**Problem.** An atomic program treats the lead nucleus as a point charge. Close to it, the large radial component $g$ of a $p$ electron follows $g\propto r^s$. You want to use this formula for $p_{1/2}$, with the local slope correct to within 0.1. Over what range of $r$ may you do so? The curves solve the radial equation for the bare point charge, with screening and the valence energy neglected. SR is the scalar-relativistic case, without spin–orbit coupling.

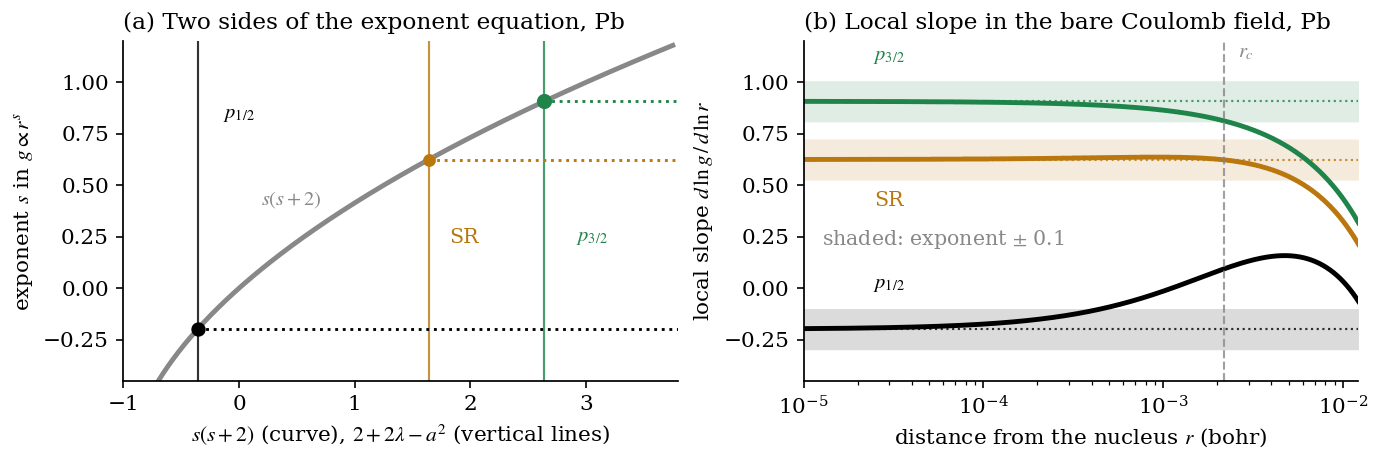

**Step 1: the exponent.** Read $s$ at the black dot in (a). Its sign says that $g$ grows toward the nucleus.

**Step 2: the outer limit.** In (b), follow the black curve until it leaves its grey band, at $r\approx4.5\times10^{-4}$ bohr. The dashed line marks $r_c=Z/(2c^2)\approx2.2\times10^{-3}$ bohr, where the Coulomb energy equals twice the rest energy. The formula therefore lasts to only

$$\frac{4.5\times10^{-4}}{2.2\times10^{-3}}\approx0.2$$

of $r_c$. The green curve leaves its band almost at $r_c$, and the orange one later still.

**Step 3: why $p_{1/2}$ fails first.** Very near the nucleus, its spin–orbit attraction cancels the centrifugal barrier. Farther out the attraction fades faster than the barrier, which returns and pushes the slope up. Where the black curve first crosses zero, $g$ has stopped falling with $r$; the power law would have it fall forever.

**Step 4: the error in $g$ itself.** The error in $\ln g$ is the area between curve and dotted line, taken over $\ln r$. The departure $\delta$ starts out proportional to $r$, so

$$\int_0^r\delta\,\frac{dr'}{r'}\approx\delta(r)\approx0.1 .$$

Matched at small $r$, the power law is about 10% too low at the band's edge.

**Step 5: the inner limit.** For a point charge there is none: toward the left of (b), the black curve settles onto its dotted line. A nucleus of real size is a different problem, because it changes the slope well outside its own surface too.

**Answer.** For $p_{1/2}$ around a point-charge lead nucleus, the formula serves at every $r$ up to about $4.5\times10^{-4}$ bohr, a fifth of $r_c$.